# When is $u_c/F$ a good amorphization fluence?

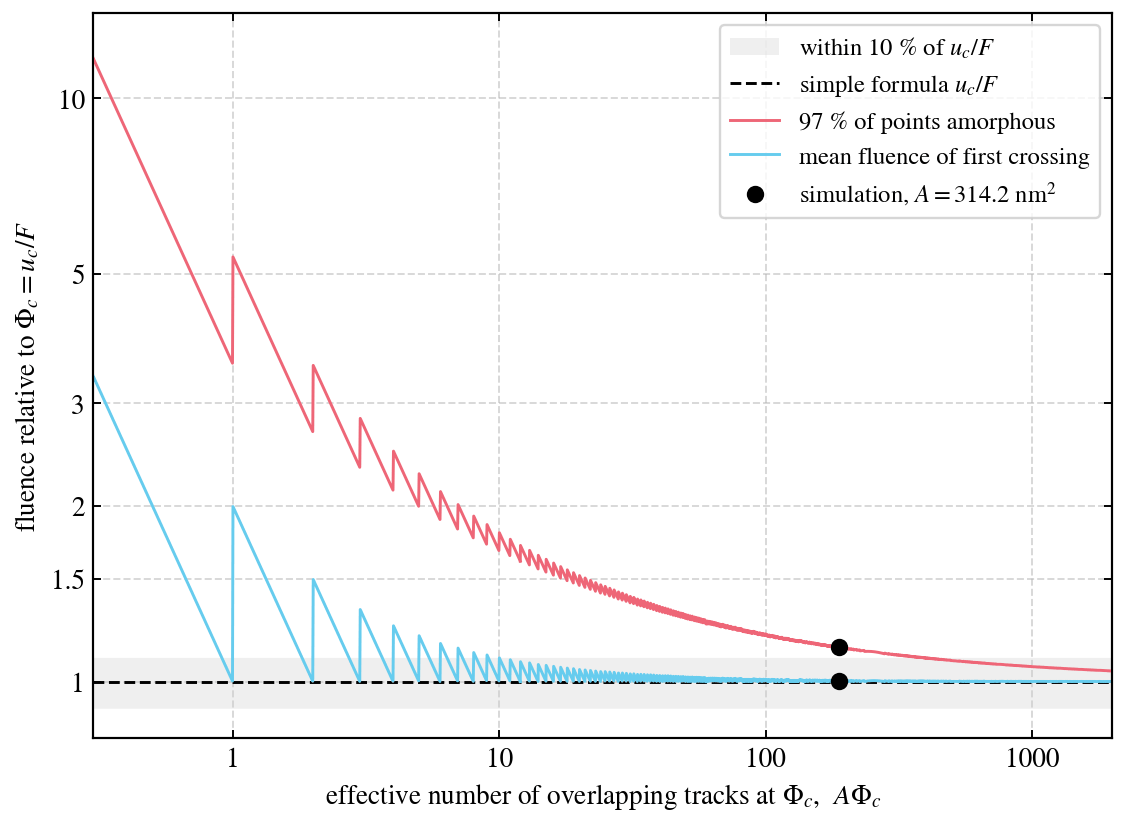

An ion beam turns a crystal amorphous, in this model, wherever the summed damage energy density reaches $u_c$. Each ion deposits damage energy $F$ per unit depth, so the mean density reaches $u_c$ at the fluence $\Phi_c=u_c/F$. The curves treat each track as a uniform disc of area $A$. Ions land at random and no damage is repaired.

From roughly what overlap $A\Phi_c$ onwards does $u_c/F$ **stay** within 10 % of (i) the mean fluence at which a point turns amorphous, and (ii) the fluence that makes 97 % of points amorphous?

- **A.** (i) 1, (ii) 100
- **B.** (i) 10, (ii) 100
- **C.** (i) 10, (ii) 400
- **D.** (i) 100, (ii) 400

## Answer: C

A point needs a whole number of hits. Just past an overlap of $n$, it needs $n+1$, so the blue tooth there rises to $(n+1)/n$. From $n=10$ on, no tooth leaves the grey band.

The salmon curve must also wait for points that chance has left behind. Its excess over 1 shrinks only about as $1/\sqrt{A\Phi_c}$. Read the excess at the upper black dot: bringing it down to 10 % takes about twice the dot's overlap, which is where the curve enters the band.

**Why the others fail**

- **A:** Blue touches the dashed line at 1, then jumps far out of the band. Part (ii) fails as in B.
- **B:** At 100, salmon is still about twice as far above the dashed line as the band's upper edge.
- **D:** Blue has settled inside the band a factor of ten earlier.

For $\Phi_c=0.6$ ions/nm², the two limits correspond to disc radii $\sqrt{A/\pi}$ of about 2.3 nm and 15 nm. Between them, $u_c/F$ gives the typical point to within 10 %, but not a nearly complete layer.